# Critical gap for cavitation between hydrophobic discs

## System and conventions

Two rigid, parallel, coaxial discs of radius $a$ are held a distance $D$ apart in a large reservoir of pure liquid at temperature $T$, chemical potential $\mu$ and pressure $p_l$. They represent a flat facet of a particle and a matching facet opposite it. In the **wet state**, liquid fills the gap. In the **dry state**, vapour fills it, bounded by a cylindrical liquid–vapour edge of radius $a$ and height $D$ that joins the two rims. The backs and sides of the discs are wetted in both states.

- The liquid–vapour surface tension is $\gamma$.
- The contact angle $\theta$ is measured through the liquid. The facing surfaces are hydrophobic: $\pi/2<\theta\le\pi$, so $\cos\theta<0$.
- The vapour pressure $p_v$ is that of vapour with the same $T$ and $\mu$ as the reservoir.
- The liquid overpressure $\Delta p=p_l-p_v$ is positive, so the liquid is the stable bulk phase.

The critical gap $D_c$ is the separation at which neither state is favoured over the other.

> **Predict.** Drying the gap creates a volume of vapour, creates an edge, and replaces wet solid by dry solid. Which of these contributions grow with $D$?

The vapour volume $\pi a^2D$ and the edge area $2\pi aD$ are proportional to $D$, while the dried area $2\pi a^2$ is independent of it. If drying the solid releases free energy, that fixed gain outweighs the other two contributions at a small enough gap.

## Route 1: compare the grand potentials of the two states

### Step 1. Choose the potential

> **Predict.** The two states hold different numbers of molecules. Which thermodynamic potential decides between them?

Take a fixed region that encloses both discs and contains a fluid volume $V$. It exchanges heat and molecules with the reservoir, so the favoured state is the one with the lower grand potential $\Omega=U-TS-\mu N$, where $U$, $S$ and $N$ are its energy, entropy and number of molecules. A bulk phase contributes minus its pressure times its volume. An interface contributes its tension times its area.

### Step 2. Write down both states

Let $\gamma_{sl}$ and $\gamma_{sv}$ be the solid–liquid and solid–vapour tensions, and let $\Omega_0$ collect the contributions of the solid bodies with their backs and sides. For the wet state,

$$\Omega_{\rm wet}=-p_lV+2\pi a^2\gamma_{sl}+\Omega_0 .$$

> **Predict.** Write the dry state yourself. Does the edge count once or twice?

There are two solid faces but a single edge, so

$$\Omega_{\rm dry}=-p_l\,(V-\pi a^2D)-p_v\,\pi a^2D+2\pi a^2\gamma_{sv}+2\pi aD\gamma+\Omega_0 .$$

Subtraction removes $V$ and $\Omega_0$:

$$\Delta\Omega=\Omega_{\rm dry}-\Omega_{\rm wet}=\pi a^2D\,\Delta p+2\pi aD\gamma+2\pi a^2(\gamma_{sv}-\gamma_{sl}). \tag{1}$$

### Step 3. Eliminate the solid tensions

> **Predict.** Which relation turns the last bracket into a function of $\theta$, and what sign does the bracket have?

For a smooth, uniform, rigid solid, Young's equation gives $\gamma_{sv}-\gamma_{sl}=\gamma\cos\theta$. The bracket is therefore negative for a hydrophobic face, and

$$\Delta\Omega=\pi a^2\left[D\left(\Delta p+\frac{2\gamma}{a}\right)+2\gamma\cos\theta\right]. \tag{2}$$

### Step 4. Find the change of sign

Equation (2) is a straight line in $D$ with a negative intercept and a positive slope. It crosses zero once, at

$$\boxed{D_c=\frac{-2\gamma\cos\theta}{\Delta p+2\gamma/a}} \tag{3}$$

Vapour is favoured for $D<D_c$ and liquid for $D>D_c$. For $\theta\le\pi/2$, no term of (2) is negative, and the wet state is favoured at every positive gap.

## Route 2: balance forces and sum the work

### Step 1. Set up a controlled expansion

This route uses pressures and tensions as forces, without the solid tensions or Young's equation. At fixed $D$, let a coaxial cavity grow slowly from radius $r=0$ to $r=a$. Evaporation keeps its pressure at $p_v$. Its boundary is a cylindrical wall that turns to the angle $\theta$ within a layer of vanishing thickness at each disc.

An imagined external agent holds the wall in this shape. Let $\Pi(r)$ be the net radial force that the agent applies per unit wall area, counted positive outward. Positive $\Pi$ means that the cavity must be forced open, and negative $\Pi$ that it must be held back.

Cut the wall with a plane through the axis and keep the half with $x=r\cos\phi>0$, where the azimuth $\phi$ runs from $-\pi/2$ to $\pi/2$.

> **Predict.** Three kinds of force act on this half along $x$. Name them and give their directions.

### Step 2. Evaluate the three forces

**Pressure.** The vapour and the agent push outward and the liquid pushes inward, with the net value $\Pi-\Delta p$ per unit area. Projecting on $x$ gives

$$F_1=\int_{-\pi/2}^{\pi/2}(\Pi-\Delta p)\,Dr\cos\phi\,d\phi=2rD\,(\Pi-\Delta p).$$

**Tension across the cuts.** The other half pulls on two vertical cuts, each of length $D$. At both cuts the pull points along $-x$:

$$F_2=-2\gamma D .$$

**Tension at the contact lines.** The wetted solid lies outside the cavity, so the interface leaves each disc at the angle $\theta$ to the outward radial direction. The contact line pulls on the interface opposite to this tangent, with a radial force $-\gamma\cos\theta$ per unit length. This force points outward for a hydrophobic face. The two contact lines give

$$F_3=2\int_{-\pi/2}^{\pi/2}(-\gamma\cos\theta)\,r\cos\phi\,d\phi=-4r\gamma\cos\theta .$$

Setting $F_1+F_2+F_3=0$ and dividing by $2rD$ yields

$$\Pi(r)=\Delta p+\frac{\gamma}{r}+\frac{2\gamma\cos\theta}{D}. \tag{4}$$

> **Predict.** Does the condition $\Pi(a)=0$ give the critical gap?

### Step 3. Sum the work along the path

It does not: $\Pi(a)=0$ says that the wall is balanced at its last position, whereas the choice between the states depends on the work of the whole expansion. When the radius grows from $s$ to $s+ds$, the cavity gains the volume $2\pi sD\,ds$. The agent's work up to radius $r$ is

$$W(r)=\int_0^r\Pi(s)\,2\pi sD\,ds=\pi r^2D\,\Delta p+2\pi rD\gamma+2\pi r^2\gamma\cos\theta. \tag{5}$$

The expansion is taken to be reversible and isothermal. By the second law, the dry state is favoured if reaching it delivers work to the agent, that is, if $W(a)<0$.

### Step 4. Apply the equal-area condition

Coexistence requires $W(a)=0$. The positive and negative areas under the curve of $\Pi$ against cavity volume then cancel, so the volume average of $\Pi$ vanishes.

> **Predict.** Two terms of (4) are constant. What is the volume average of the remaining term, $\gamma/r$?

$$\left\langle\frac{\gamma}{r}\right\rangle=\frac{1}{\pi a^2D}\int_0^a\frac{\gamma}{r}\,2\pi rD\,dr=\frac{2\gamma}{a}.$$

The average is twice the value at the rim. The condition $\langle\Pi\rangle=0$ becomes

$$\Delta p+\frac{2\gamma}{a}+\frac{2\gamma\cos\theta}{D_c}=0
\quad\Longrightarrow\quad
D_c=\frac{-2\gamma\cos\theta}{\Delta p+2\gamma/a},$$

which is (3). For a smaller gap, the negative term is larger in magnitude and $W(a)<0$, so vapour is favoured on the same side of $D_c$ as in Route 1.

## What each route assumes

Both routes take rigid, parallel discs, a cylindrical edge, and a pure liquid with no dissolved gas at fixed $T$ and $\mu$. Both take sharp interfaces whose properties are independent of gap and curvature. Gravity, line tension and direct forces between the discs are omitted from both.

> **Predict.** Which route needs a path between the states, and which needs the solid tensions?

| | Route 1 | Route 2 |
|---|---|---|
| Criterion | Lower grand potential | Sign of the reversible work |
| Description of the solid | Tensions $\gamma_{sl}$ and $\gamma_{sv}$ | Direction of the pull at the contact line |
| Meaning of $\theta$ | Equilibrium angle in Young's equation | Angle of the moving line, the same for advance and retreat |
| Cylindrical shape | In the final state | At every radius from $0$ to $a$ |
| Path | None needed | Slow, free of dissipation, vapour at $p_v$ throughout |

Equations (2) and (5) give $W(a)=\Delta\Omega$. Had the contact line moved at a different constant angle $\theta'$, the work would differ from $\Delta\Omega$ by $2\pi a^2\gamma(\cos\theta'-\cos\theta)$. The agreement thus rests on the mechanical angle being Young's angle.

**Route 1 supplies a bound.** The cylinder is one of the shapes that can join the two rims, so the lowest grand potential over all such shapes cannot exceed its value. The condition $D<D_c$ therefore remains sufficient for vapour to be favoured when the edge is free to bend.

**Route 2 supplies the states in between.** By (4), $\Pi(a)$ is negative for gaps below

$$D_r=\frac{-2\gamma\cos\theta}{\Delta p+\gamma/a}>D_c .$$

For $D_c<D<D_r$, the wet state is favoured, yet moving the wall inward from the rim costs work. The dry state is then metastable among cylindrical cavities with $r\le a$.

> **Predict.** At $D=D_c$ the two end states tie. Is the path between them level?

Substituting (3) into (5) gives $W(r)=2\pi\gamma D_c\,r\,(1-r/a)$. This parabola peaks at $r=a/2$, so the cylindrical path has a barrier

$$W^*=\tfrac12\pi\gamma aD_c . \tag{6}$$

## The size-limited range

> **Predict.** Can lowering $\Delta p$ towards zero make $D_c$ arbitrarily large for a given facet?

The reciprocal of (3) separates into two positive terms:

$$\frac{1}{D_c}=\frac{1}{D_\infty}+\frac{1}{a|\cos\theta|},
\qquad D_\infty=\frac{2\gamma|\cos\theta|}{\Delta p}. \tag{7}$$

Hence $D_c$ lies below both $D_\infty$ and $a|\cos\theta|$, and it is smaller than the facet radius at any positive overpressure. The two terms are equal at the crossover radius $a_\times=2\gamma/\Delta p$. For $a\gg a_\times$, the gap approaches the pressure-limited value $D_\infty$. For $a\ll a_\times$, it approaches the size-limited value $a|\cos\theta|$, which contains neither $\gamma$ nor $\Delta p$.

The same gap sets the range of the equilibrium attraction. Since $\Omega_{\rm wet}$ is independent of $D$, the wet state exerts no force between the discs. In the dry state with its cylindrical edge, the attractive force has the magnitude

$$F_{\rm a}=\frac{\partial\Delta\Omega}{\partial D}=\pi a^2\Delta p+2\pi a\gamma .$$

This force is constant, and the work of separation from contact to $D_c$ is $F_{\rm a}D_c=2\pi a^2\gamma|\cos\theta|$.

## A model of silane-coated silica in water

Take facets of radius 1 µm at 300 K in liquid at 100 kPa (1 bar). The coated silica and the water are represented by an assumed contact angle of 110°, an assumed surface tension of 0.07 N/m and an assumed vapour pressure of 3 kPa. All results below belong to this model.

> **Predict.** Which is larger here, $\Delta p$ or $2\gamma/a$? Is $D_c$ above or below half of $D_\infty$?

The overpressure is 97 kPa and the edge term is 140 kPa. The edge term is larger, so $D_c$ is below half of $D_\infty$. Equation (3) gives a critical gap of **202 nm**, compared with 494 nm for unbounded plates. The size limit $a|\cos\theta|$ is 342 nm, and the crossover radius is 1.44 µm.

A bend near $a_\times$ takes the critical gap from the rising size limit $a|\cos\theta|$ to the constant pressure limit $D_\infty$, as the plot of $D_c$ against $a$ shows for fixed $\theta$ = 110°, $\gamma$ = 0.07 N/m and $\Delta p$ = 97 kPa. The curve stays below both limits and has half their common value where they cross. Vapour is favoured below the curve and liquid above it.

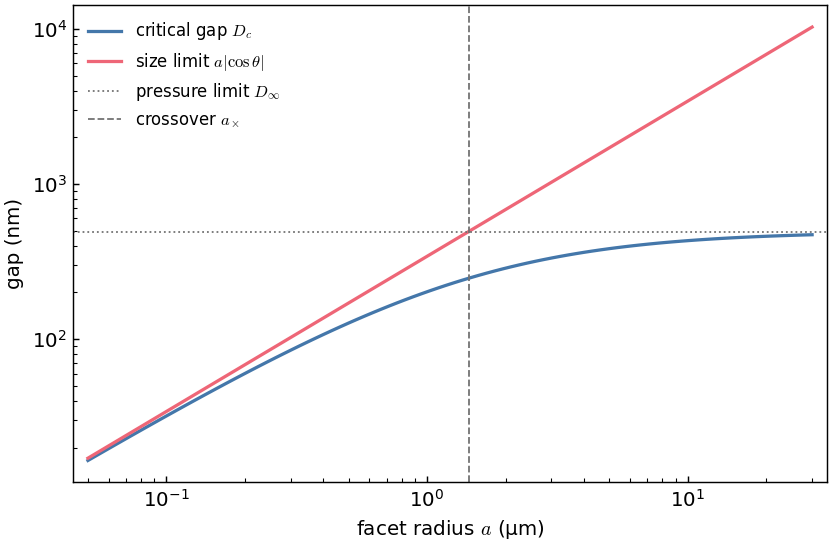

Changing the radius with the other parameters fixed gives:

| $a$ (µm) | $D_c$ (nm) | $D_c/D_\infty$ |
|---|---|---|
| 0.1 | 32.0 | 0.0648 |
| 1 | 202 | 0.409 |
| 10 | 431 | 0.874 |
| 100 | 487 | 0.986 |

For the facet of radius 1 µm, the dry state pulls with 745 nN and is metastable among cylindrical cavities from $D_c$ up to 287 nm. At coexistence, the barrier (6) along the cylindrical path is 2.22 × 10⁻¹⁴ J, or 5.4 × 10⁶ times the thermal energy $k_BT$.

> **Predict.** Does doubling the overpressure halve the critical gap of this facet?

It does not, because the edge term in (3) stays fixed. Halving $D_c$ requires doubling the whole denominator, so the new overpressure must be $2\Delta p+2\gamma/a$. For the model facet this is 334 kPa, which reduces the critical gap to 101 nm.